# Coupling against β-hydride elimination: propyl on Au(111)

## Problem

A Au(111) surface carries 1-propyl groups with initial density $A_0$ = 2 × 10¹⁴ $\mathrm{cm^{-2}}$. The surface is held at $T$ = 270 K, and no further propyl is supplied. Propyl leaves by two irreversible reactions:

- β-hydride elimination, $\mathrm{C_3H_7(ads) \to C_3H_6(g) + H(ads)}$, with $k_1A$ events per area and time;
- reductive coupling, $\mathrm{2\,C_3H_7(ads) \to C_6H_{14}(g)}$, with $k_2A^2$ events per area and time.

Here $A(t)$ is the number of propyl groups per area. The layer is treated as randomly mixed, with rate constants that do not depend on $A$. Adsorbed hydrogen is taken to leave as $\mathrm{H_2}$ without consuming propyl. The rate constants follow $k_i=\nu_i\exp(-E_i/RT)$ with these assumed model parameters:

| Reaction | Prefactor | Activation energy |
|---|---|---|
| elimination (1) | $\nu_1$ = 10¹³ $\mathrm{s^{-1}}$ | $E_1$ = 75 $\mathrm{kJ\,mol^{-1}}$ |
| coupling (2) | $\nu_2$ = 0.01 $\mathrm{cm^2\,s^{-1}}$ | $E_2$ = 70 $\mathrm{kJ\,mol^{-1}}$ |

The gas constant is $R$ = 8.3145 $\mathrm{J\,mol^{-1}\,K^{-1}}$. The numerical answers are those of this model.

**(a)** Derive the fraction $S$ of the initial propyl groups that has left by coupling when the layer is used up.

**(b)** Evaluate $S$ at 270 K, and find the amounts of hexane, propene and hydrogen released per area.

**(c)** Find the time at which $A$ has fallen to the fraction $f$ = 0.1 of $A_0$. Which share of the propyl lost up to then has coupled?

**(d)** The same initial layer is instead held at 280 K. Find the new $S$ and explain the direction of the change.

**(e)** Which initial density gives $S$ = 0.65 at 270 K?

## Solution

### (a) The integrated selectivity

One elimination event removes one propyl group, and one coupling event removes two. The balance is therefore

$$\frac{dA}{dt}=-k_1A-2k_2A^2 .$$

Let $C(t)$ be the number of propyl groups per area that have left by coupling. It counts alkyl groups, not hexane molecules, so

$$\frac{dC}{dt}=2k_2A^2 .$$

Both loss terms are negative, so $A$ falls steadily. Since $dA/dt\le -k_1A$, it also obeys $A\le A_0e^{-k_1t}$ and tends to zero. Hence $A$ can replace $t$ as the variable. Division of the two rates gives

$$\frac{dC}{dA}=-\frac{2k_2A}{k_1+2k_2A}.$$

Define the dimensionless quantities

$$u=\frac{A}{A_0},\qquad x=\frac{2k_2A_0}{k_1}.$$

The number $x$ is the ratio of the two propyl loss rates at the start. Integration from $A=A_0$ down to $A=0$ gives

$$S=\frac{C(\infty)}{A_0}=\int_0^1\frac{xu}{1+xu}\,du .$$

The integrand equals $1-1/(1+xu)$, so

$$\boxed{S(x)=1-\frac{\ln(1+x)}{x}}$$

The fraction lost by elimination is $1-S=\ln(1+x)/x$.

Two limits check the result. For $x\to0$, the expansion $\ln(1+x)=x-x^2/2+\dots$ gives $S\to x/2$, so coupling vanishes in proportion to the initial density. For $x\to\infty$, $\ln(1+x)/x\to0$ and $S\to1$.

The integral also shows that $S$ rises with $x$, because $xu/(1+xu)$ rises with $x$ at every $u>0$. This fact is needed in parts (d) and (e).

### (b) Selectivity and products at the first temperature

The exponents are

$E_1/RT$ = 33.41 and $E_2/RT$ = 31.18.

The rate constants follow:

$k_1=\nu_1e^{-E_1/RT}$ = 0.0310 $\mathrm{s^{-1}}$,

$k_2=\nu_2e^{-E_2/RT}$ = 2.87 × 10⁻¹⁶ $\mathrm{cm^2\,s^{-1}}$.

The product $k_2A_0$ has the unit $\mathrm{cm^2\,s^{-1}\times cm^{-2}=s^{-1}}$, the same as $k_1$. Its double is

$2k_2A_0$ = 0.115 $\mathrm{s^{-1}}$,

and the ratio is

$x=2k_2A_0/k_1$ = 3.71.

The formula of part (a) then gives

$S=1-\ln(1+x)/x$ = **0.582**.

At the start, the share of coupling in the propyl loss rate is $x/(1+x)$ = 0.788. The integrated value $S$ is smaller, because the share $xu/(1+xu)$ falls as the layer thins.

Each hexane molecule contains two propyl groups, and each $\mathrm{H_2}$ molecule needs two elimination events. The amounts released are therefore:

| Product | Formula | Molecules per area / $\mathrm{cm^{-2}}$ |
|---|---|---|
| hexane | $SA_0/2$ | 5.82 × 10¹³ |
| propene | $(1-S)A_0$ | 8.35 × 10¹³ |
| hydrogen | $(1-S)A_0/2$ | 4.18 × 10¹³ |

The molecular ratio of hexane to propene is

$$\frac{n_{\mathrm{hexane}}}{n_{\mathrm{propene}}}=\frac{S}{2(1-S)},$$

which equals 0.697. More than half of the propyl groups couple, yet fewer hexane than propene molecules leave. The two statements agree because $S$ counts alkyl groups.

The carbon balance confirms the table: $6\times SA_0/2+3(1-S)A_0=3A_0$. The hydrogen balance does so too: $14\times SA_0/2+6(1-S)A_0+2(1-S)A_0/2=7A_0$.

### (c) Time and partial selectivity

Set $w=1/A$. Then $dw/dt=-A^{-2}\,dA/dt$, and the balance becomes linear:

$$\frac{dw}{dt}=k_1w+2k_2 .$$

With $w(0)=1/A_0$, the solution is

$$w+\frac{2k_2}{k_1}=\left(\frac1{A_0}+\frac{2k_2}{k_1}\right)e^{k_1t}.$$

Multiplication by $A_0$ gives

$$\frac{A_0}{A}=(1+x)e^{k_1t}-x,\qquad
A(t)=\frac{A_0e^{-k_1t}}{1+x\left(1-e^{-k_1t}\right)} .$$

Setting $A=fA_0$ yields the required time:

$$t_f=\frac1{k_1}\ln\frac{x+1/f}{1+x}.$$

Here the logarithm is 1.07, and division by $k_1$ = 0.0310 $\mathrm{s^{-1}}$ gives

$t_f$ = **34.5 s**.

For the amount coupled up to $t_f$, the integral of part (a) runs from $u=f$ to $u=1$:

$$\frac{C(t_f)}{A_0}=\int_f^1\frac{xu}{1+xu}\,du
=1-f-\frac1x\ln\frac{1+x}{1+fx}.$$

Its value is 0.567. The propyl lost up to this time is the fraction $1-f$ = 0.900 of $A_0$, so the coupled share of the loss is

$C(t_f)/[(1-f)A_0]$ = **0.630**.

A second route checks this value. The remaining layer has density $fA_0$ and behaves as a fresh layer with parameter $fx$. Its own integrated selectivity is $S(fx)$ = 0.149. The two stages must add to the total:

$$\frac{C(t_f)}{A_0}+f\,S(fx)=S(x).$$

The left side is 0.582, in agreement with part (b). The remaining layer couples to a smaller extent than the propyl lost before it.

### (d) Change of temperature

Insertion of the two rate laws into $x$ gives

$$x=\frac{2\nu_2A_0}{\nu_1}\exp\!\left(\frac{E_1-E_2}{RT}\right).$$

Only the difference of the activation energies enters, which is $E_1-E_2$ = 5 $\mathrm{kJ\,mol^{-1}}$. At 280 K the results are

$k_1$ = 0.102 $\mathrm{s^{-1}}$ and $k_2$ = 8.74 × 10⁻¹⁶ $\mathrm{cm^2\,s^{-1}}$,

$x=2k_2A_0/k_1$ = 3.43,

$S$ = **0.566**.

Both reactions become faster. Elimination has the larger activation energy, so $k_1$ grows by the larger factor and $x$ falls. Since $S$ rises with $x$, the selectivity for coupling falls as well.

### (e) Initial density for a set selectivity

Let $x_*$ be the parameter that gives the required selectivity $S_*$ = 0.65. It satisfies

$$1-\frac{\ln(1+x_*)}{x_*}=S_* .$$

By part (a), $S$ rises continuously from 0 to 1, so there is one positive root. Two trial values bracket it:

- $S(5)$ = 0.6416, which is too small;
- $S(6)$ = 0.6757, which is too large.

Numerical solution between them gives $x_*$ = 5.22. The definition of $x$, solved for the density, reads

$$A_{0*}=\frac{k_1x_*}{2k_2}.$$

The unit is $\mathrm{s^{-1}/(cm^2\,s^{-1})=cm^{-2}}$. With the rate constants of part (b), the required density is

$A_{0*}$ = **2.82 × 10¹⁴ $\mathrm{cm^{-2}}$**.

This is 1.41 times the density given in the problem. The higher density favours coupling because the loss by coupling scales with $A^2$ and the loss by elimination with $A$.

The integrated selectivity $S$ climbs more slowly with the initial density than the share of coupling at the start, $x/(1+x)$, and stays below it throughout the plotted range. Both are plotted against $A_0$ at $T$ = 270 K, with the rate constants of part (b). The marked lines cross on the curve of $S$, at the required selectivity $S_*$ = 0.65 and the density $A_{0*}$.

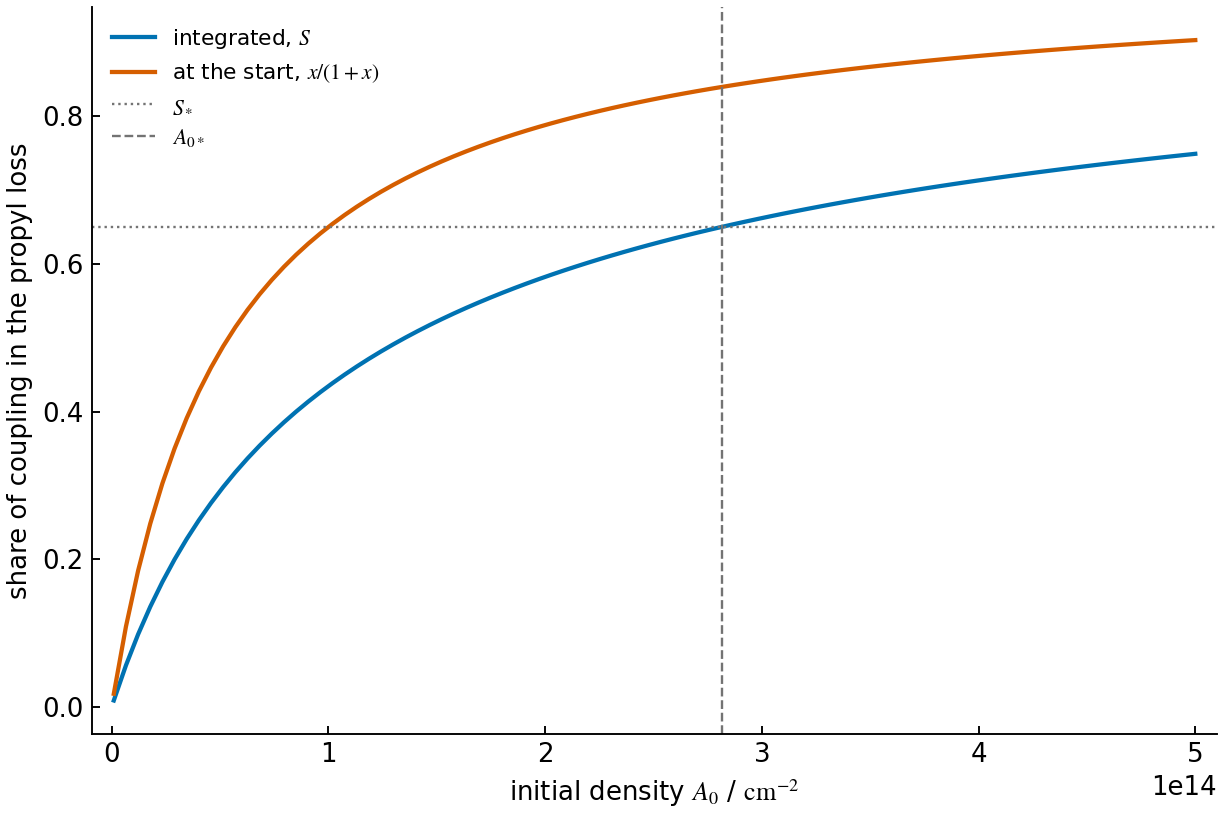

## Summary of answers

| Part | Quantity | Answer |
|---|---|---|
| (a) | integrated selectivity | $S=1-\ln(1+x)/x$, with $x=2k_2A_0/k_1$ |
| (b) | $S$ at 270 K | 0.582 |
| (b) | hexane per propene | 0.697 |
| (c) | time to reach $fA_0$ | 34.5 s |
| (c) | coupled share of the loss up to then | 0.630 |
| (d) | $S$ at 280 K | 0.566 |
| (e) | initial density for $S_*$ | 2.82 × 10¹⁴ $\mathrm{cm^{-2}}$ |